\section*{Threshold stress for extruding a whisker}

\subsection*{1. Model and conventions}

A straight cylindrical whisker of radius $a$ stands on a tin finish. Its top has emerged to a height $L$ above the surface. Its lower part is embedded over a depth $d$ and ends in a flat root, where new tin is added. The task is to find the compressive stress that the root must carry if the whisker is to grow steadily.

Conventions:
\begin{itemize}
\item The axis points out of the finish. The mouth is the circle where the whisker crosses the surface.
\item The depth $s$ is measured downward from the mouth, so that $s=0$ at the mouth and $s=d$ at the root.
\item The root stress $\sigma$ is the normal compression on the root in excess of the ambient pressure $p_0$. Compression counts as positive.
\item The surface energy $\gamma$ is the free energy per unit area of free tin surface.
\item The shear resistance $\tau$ is the largest shear traction that the sidewall can carry. During sliding the traction equals $\tau$ and opposes the motion.
\end{itemize}

Premises:
\begin{enumerate}
\item The temperature is uniform and constant.
\item The radius $a$ and the embedded depth $d$ stay fixed during growth. Tin added at the root replaces the tin that leaves through the mouth.
\item The surrounding finish does not move. The whole whisker moves outward as a rigid body.
\item Tin is incompressible and stores no elastic energy. Its bulk free energy per unit volume is the same in the feed and in the whisker.
\item Weight and kinetic energy are left out.
\item $\gamma$ and $\tau$ are constants, independent of speed and of pressure. Section 6 relaxes the uniformity of $\tau$, and Section 7 its independence of pressure.
\end{enumerate}

\subsection*{2. Work supplied during a small advance}

Let the whisker advance by $\delta>0$. Take as the system all whisker tin above the fixed root plane. A layer of thickness $\delta$ and volume $\pi a^2\delta$ enters through that plane.

The absolute normal pressure at the root is $p_0+\sigma$, so the entering layer does the work $(p_0+\sigma)\pi a^2\delta$ on the tin above it. The atmosphere resists the advance of the cap with the force $p_0\pi a^2$ and takes up the work $p_0\pi a^2\delta$. This holds for a cap of any shape, because its projection on a plane normal to the axis has the area $\pi a^2$. Ambient pressure on the straight emerged side is normal to the motion and does no work. The net work is
\begin{equation}
W=(p_0+\sigma)\pi a^2\delta-p_0\pi a^2\delta=\sigma\pi a^2\delta .
\label{eq:work}
\end{equation}
The ambient pressure has cancelled, which is why $\sigma$ was defined as an excess.

The entering layer also carries bulk free energy. By premise 4 this equals the bulk free energy that the system gains, so the two entries cancel in the balance.

\subsection*{3. Free energy stored in new surface}

For a flat cap, the free surface of the emerged part has the energy
\begin{equation}
U(L)=\gamma\left(2\pi aL+\pi a^2\right).
\label{eq:surface}
\end{equation}
The advance changes $L$ to $L+\delta$ and leaves the cap unchanged. Hence
\begin{equation}
\Delta U=U(L+\delta)-U(L)=2\pi a\gamma\,\delta .
\label{eq:dU}
\end{equation}
The height $L$ has dropped out. A cap of another fixed shape adds a constant to $U$ and gives the same $\Delta U$.

The embedded sidewall may have an interfacial energy $\gamma_i$ per unit area. Its area is $2\pi ad$ before and after the advance. The interface lost at the mouth is replaced at the root, and the net change in its energy is zero. The quantity $\gamma_i$ therefore does not enter the threshold.

\subsection*{4. Energy dissipated on the sidewall}

A sidewall element at depth $s$ and azimuth $\theta$ has the area $a\,d\theta\,ds$. The whisker slides past it by $\delta$ against the traction $\tau$. The dissipated energy is
\begin{equation}
D=\delta\int_0^d\!\int_0^{2\pi}\tau\,a\,d\theta\,ds
=2\pi ad\,\tau\,\delta .
\label{eq:diss}
\end{equation}
The integration covers the full depth $d$ throughout the advance, because the root is replenished while the finish stays in place.

\subsection*{5. The threshold}

At constant temperature the supplied work equals the gain in free energy plus the dissipation. Tin is attached before it enters the system through the root plane, and the whisker above that plane is rigid. Sidewall sliding is therefore the dissipation to be counted:
\begin{equation}
\sigma\pi a^2\delta
=2\pi a\gamma\,\delta+2\pi ad\,\tau\,\delta .
\label{eq:balance}
\end{equation}
Division by $\pi a^2\delta$, which is positive, gives the root stress during steady extrusion:
\begin{equation}
\boxed{\;\sigma=\sigma_{\rm th}
=\frac{2\gamma}{a}+\frac{2\tau d}{a}
=\frac{2(\gamma+\tau d)}{a}\;}
\label{eq:threshold}
\end{equation}

\paragraph{Stress in the feed.} Let the tin come from a feed at the pressure $p_0+\sigma_{\rm f}$. The feed does the work $(p_0+\sigma_{\rm f})\pi a^2\delta$ on the volume $\pi a^2\delta$ that leaves it, and the whisker receives $(p_0+\sigma)\pi a^2\delta$ at the root. The difference is dissipated by transport to the root and attachment there. Write it as $r\,\pi a^2\delta$, where $r$ is a dissipation per unit extruded volume. The second law requires $r\ge0$. With \eqref{eq:threshold},
\begin{equation}
\sigma_{\rm f}=\sigma_{\rm th}+r\ \ge\ \sigma_{\rm th}.
\label{eq:withr}
\end{equation}
The root stress $\sigma_{\rm th}$ is thus the threshold that the feed stress $\sigma_{\rm f}$ must reach.

\paragraph{Dimensions.} $\gamma$ is an energy per area, or equally a force per length. Division by $a$ gives a force per area. The ratio $d/a$ is a pure number, so the second term has the dimension of $\tau$.

\paragraph{What happens below the threshold.} Let the whisker be at rest. The sidewall traction $q(s)$, counted positive when it opposes outward motion, then satisfies $-\tau\le q\le\tau$. Suppose that the exchange of tin at the root is reversible, so that virtual displacements of either sign are admitted. Vanishing virtual work gives
\begin{equation}
\sigma=\frac{2\gamma}{a}+\frac{2}{a}\int_0^d q(s)\,ds .
\label{eq:static}
\end{equation}
The integral lies between $-\tau d$ and $\tau d$. Rest is therefore possible in the band
\begin{equation}
\frac{2(\gamma-\tau d)}{a}\ \le\ \sigma\ \le\ \frac{2(\gamma+\tau d)}{a}.
\label{eq:band}
\end{equation}
Every value in the band is reached by the uniform traction $q=(a\sigma/2-\gamma)/d$. The upper edge is $\sigma_{\rm th}$: above it no admissible traction holds the whisker. The lower edge is the limit for retraction. The centre of the band is $2\gamma/a$ and its half-width is $2\tau d/a$. Surface energy shifts the band, and sidewall resistance widens it.

\paragraph{Where the work goes.} At threshold, the stored fraction of the work is
\begin{equation}
\frac{\Delta U}{W}=\frac{\gamma}{\gamma+\tau d},
\label{eq:fraction}
\end{equation}
and the remaining fraction
\begin{equation}
\phi=\frac{\tau d}{\gamma+\tau d}
\label{eq:phi}
\end{equation}
is dissipated by sliding. The two fractions are equal at the depth $d_*=\gamma/\tau$. For $d>d_*$ the sidewall term is the larger one, and the lower edge of the band in \eqref{eq:band} is negative, which means a root pressure below ambient.

\paragraph{Above the threshold.} Equation \eqref{eq:withr} gives $r=\sigma_{\rm f}-\sigma_{\rm th}$. The excess of the feed stress over the root stress is the free energy per unit volume that drives transport and attachment. For an atomic volume $\Omega$, the amount per added atom is $\Omega(\sigma_{\rm f}-\sigma_{\rm th})$. If these processes obey the linear law $r=\eta v$, with $v$ the growth speed and $\eta>0$ a constant, then
\begin{equation}
v=\frac{\sigma_{\rm f}-\sigma_{\rm th}}{\eta},\qquad \sigma_{\rm f}\ge\sigma_{\rm th}.
\label{eq:speed}
\end{equation}
Under this added premise the speed tends to zero as the feed stress approaches the threshold from above.

\subsection*{6. Consequences for geometry and layering}

\paragraph{Smallest radius at a given stress.} Let the feed stress have the value $\sigma_{\rm f}=\sigma_0>0$. Solving $\sigma_{\rm th}\le\sigma_0$ for the radius at fixed $d$ gives
\begin{equation}
a\ \ge\ a_{\min}=\frac{2(\gamma+\tau d)}{\sigma_0}.
\label{eq:amin}
\end{equation}
Thinner whiskers with the same root depth do not extrude. Solving for the depth at fixed $a$ gives
\begin{equation}
d\ \le\ d_{\max}=\frac{a\sigma_0/2-\gamma}{\tau},
\label{eq:dmax}
\end{equation}
which is positive when $\sigma_0>2\gamma/a$. At or below $2\gamma/a$ no positive root depth meets the condition.

\paragraph{Depth proportional to radius.} Let $d=\kappa a$ with a fixed positive number $\kappa$. Then
\begin{equation}
\sigma_{\rm th}=\frac{2\gamma}{a}+2\kappa\tau .
\label{eq:scaled}
\end{equation}
A larger radius now lowers the surface term alone. The threshold tends to $2\kappa\tau$ as $a\to\infty$, whereas at fixed $d$ it tends to zero.

\paragraph{Sensitivity.} The logarithm of \eqref{eq:threshold} is $\ln 2+\ln(\gamma+\tau d)-\ln a$, understood with fixed units. Differentiation gives
\begin{equation}
\frac{d\sigma_{\rm th}}{\sigma_{\rm th}}
=-\frac{da}{a}+(1-\phi)\frac{d\gamma}{\gamma}
+\phi\left(\frac{d\tau}{\tau}+\frac{dd}{d}\right).
\label{eq:sens}
\end{equation}
The fraction $\phi$ thus states how strongly a relative change in $\tau$ or in the embedded depth acts on the threshold.

\paragraph{Layered sidewall.} Let the resistance depend on depth. Replacing $\tau$ by $\tau(s)$ in \eqref{eq:diss} changes the threshold to
\begin{equation}
\sigma_{\rm th}=\frac{2\gamma}{a}+\frac{2}{a}\int_0^d\tau(s)\,ds .
\label{eq:layer}
\end{equation}
The constant $\tau$ is replaced by its mean over the depth. For a surface collar of thickness $b<d$ with resistance $\tau_1$, above tin with resistance $\tau_2$, this becomes
\begin{equation}
\sigma_{\rm th}=\frac{2}{a}\left[\gamma+\tau_1b+\tau_2(d-b)\right].
\label{eq:collar}
\end{equation}
The collar raises the threshold relative to a sidewall of uniform resistance $\tau_2$ by $2(\tau_1-\tau_2)b/a$. This is positive when the collar is the more resistant layer.

\paragraph{Other cross-sections.} For a prism of cross-sectional area $A$ and perimeter $P$, the work is $\sigma A\delta$, the new surface energy is $\gamma P\delta$, and the sliding dissipation is $\tau Pd\,\delta$. Hence
\begin{equation}
\sigma_{\rm th}=\frac{P}{A}\,(\gamma+\tau d).
\label{eq:prism}
\end{equation}
The circle has $P/A=2/a$, which restores \eqref{eq:threshold}. The isoperimetric inequality $P^2\ge4\pi A$ shows that, at given $A$, $\gamma$, $\tau$ and $d$, the circle has the lowest threshold. A square of side $w$ has $P/A=4/w$. The circle of equal area has $a=w/\sqrt{\pi}$ and $P/A=2\sqrt{\pi}/w$. The square therefore needs $2/\sqrt{\pi}$ times the stress of the circle.

\paragraph{Why the surface term is $2\gamma/a$.} Let the finish have the same surface energy $\gamma$ as the whisker. The cap then replaces the surface covered by the whisker's footprint, and the extra free area due to the emerged cylinder is $S=2\pi aL$. Its volume is $V=\pi a^2L$. Adding volume by lengthening or by widening costs, respectively,
\begin{equation}
\gamma\frac{\partial S/\partial L}{\partial V/\partial L}=\frac{2\gamma}{a},
\qquad
\gamma\frac{\partial S/\partial a}{\partial V/\partial a}=\frac{\gamma}{a}.
\label{eq:widen}
\end{equation}
Premise 2 fixes the radius, so the first value applies. The second is the capillary pressure for radial growth of a cylinder and belongs to a different motion.

\subsection*{7. Stress along the embedded part}

The threshold can also be reached by following the axial force from the mouth to the root. For this section, let the sidewall interface have neither energy nor tension of its own. Let $p(s)$ be the excess axial compression at depth $s$, averaged over the cross-section.

Consider first the emerged part. Tin supplied at the mouth under compression $p(0)$ does the work $p(0)\pi a^2\delta$ and creates the surface energy $2\pi a\gamma\delta$. With no other dissipation there,
\begin{equation}
p(0)=\frac{2\gamma}{a}.
\label{eq:mouth}
\end{equation}
Now take a slice between $s$ and $s+ds$. The tin below pushes it outward with $\pi a^2p(s+ds)$. The tin above pushes it inward with $\pi a^2p(s)$, and the sidewall holds it back with $2\pi a\tau\,ds$. At steady speed these forces balance:
\begin{equation}
\frac{dp}{ds}=\frac{2\tau}{a}.
\label{eq:slice}
\end{equation}
For constant $\tau$, integration from the mouth gives
\begin{equation}
p(s)=\frac{2\gamma}{a}+\frac{2\tau s}{a},
\label{eq:profile}
\end{equation}
and $p(d)=\sigma_{\rm th}$. The compression rises linearly towards the root, and the force balance agrees with the energy balance.

\paragraph{Resistance that grows with pressure.} Let the sidewall resistance be $\tau+mp(s)$, with a constant $m>0$. The coefficient $m$ combines the friction coefficient with the ratio of lateral to axial compression. Equation \eqref{eq:slice} becomes
\begin{equation}
\frac{dp}{ds}=\frac{2}{a}\,(\tau+mp).
\label{eq:friction}
\end{equation}
The sum $p+\tau/m$ then grows exponentially with depth. With \eqref{eq:mouth} as the starting value,
\begin{equation}
p(s)=\left(\frac{2\gamma}{a}+\frac{\tau}{m}\right)e^{2ms/a}-\frac{\tau}{m}.
\label{eq:exp}
\end{equation}
The root stress at threshold is $p(d)$. Put $y=2md/a$. Subtracting the threshold for constant resistance leaves
\begin{equation}
p(d)-\sigma_{\rm th}
=\frac{2\gamma}{a}\left(e^y-1\right)+\frac{\tau}{m}\left(e^y-1-y\right).
\label{eq:excess}
\end{equation}
Both brackets are positive for $y>0$, so pressure-dependent friction raises the required stress. Since $e^y-1-y=y^2/2+\dots$, both terms vanish as $m\to0$, and \eqref{eq:threshold} returns.

\subsection*{8. Numerical illustration}

Take a tin whisker of radius $a=$ 3 $\mu$m, rooted $d=$ 2 $\mu$m deep. The surface energy is assumed to be $\gamma=$ 0.6 J/m$^2$ and the sidewall resistance $\tau=$ 5 MPa. Both are parameters of the model, and the stresses below are results of that model. The resistance is uniform and independent of pressure.

The two parts of the threshold are
\begin{itemize}
\item surface term $2\gamma/a$: 0.400 MPa,
\item sidewall term $2\tau d/a$: 6.67 MPa.
\end{itemize}
Their sum is the compressive root stress during steady extrusion,
\begin{equation}
\sigma_{\rm th}=7.07\ \mathrm{MPa}.
\label{eq:number}
\end{equation}
Multiplied by the root area $\pi a^2$, it corresponds to an axial force of 0.200 mN.

The depth at which both terms are equal is $d_*=\gamma/\tau=$ 0.120 $\mu$m. The root lies deeper than this, so sidewall resistance supplies the larger part of the threshold. Its share is $\phi=$ 0.943. By \eqref{eq:sens}, a small relative change in embedded depth changes the threshold by this fraction of itself.

For an advance of 1 $\mu$m at threshold, the root supplies 0.200 nJ. Of this, 0.0113 nJ is stored as surface energy and 0.188 nJ is dissipated on the sidewall. The lower edge of the rest band is −6.27 MPa. Its negative sign means that the root pressure would have to fall below ambient before this model whisker retracts.

The two edges of the rest band spread apart in straight lines from their common value $2\gamma/a$ as the embedded depth $d$ increases. They are plotted with their centre for shallow roots, at fixed $a=$ 3 $\mu$m, $\gamma=$ 0.6 J/m$^2$ and $\tau=$ 5 MPa. The lower edge crosses zero at $d_*=$ 0.120 $\mu$m, so only a whisker rooted less deeply than this can retract while its root pressure is still above ambient.

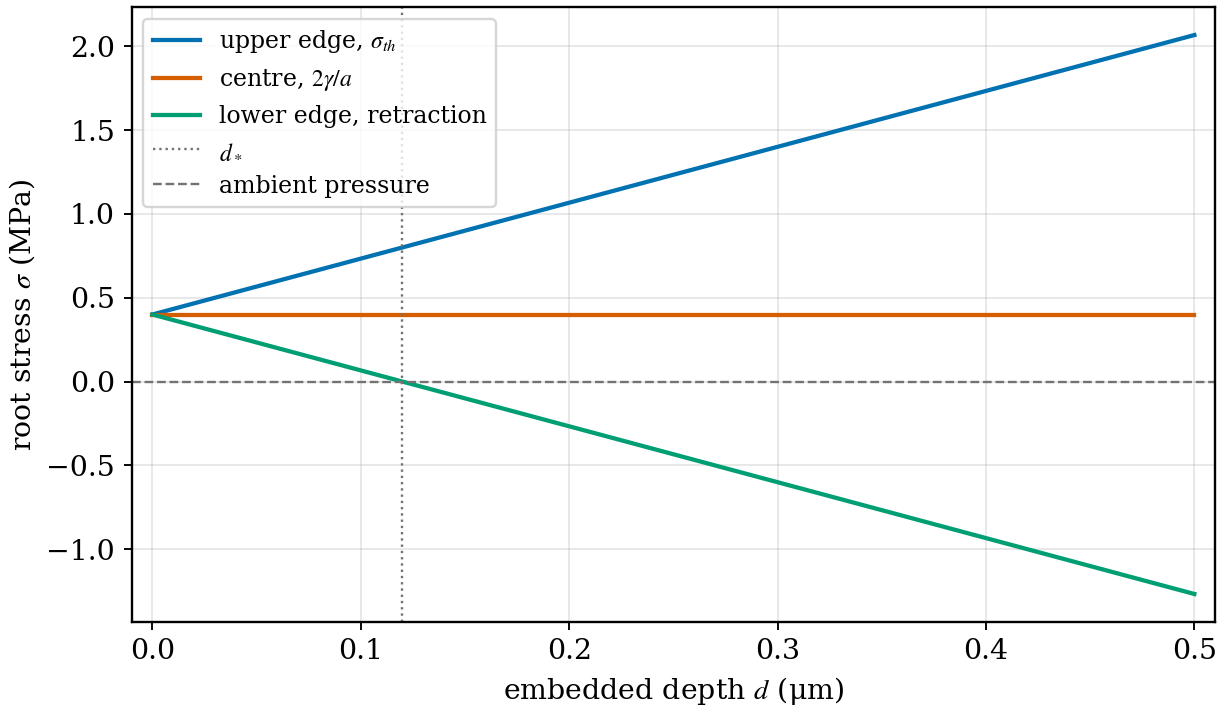

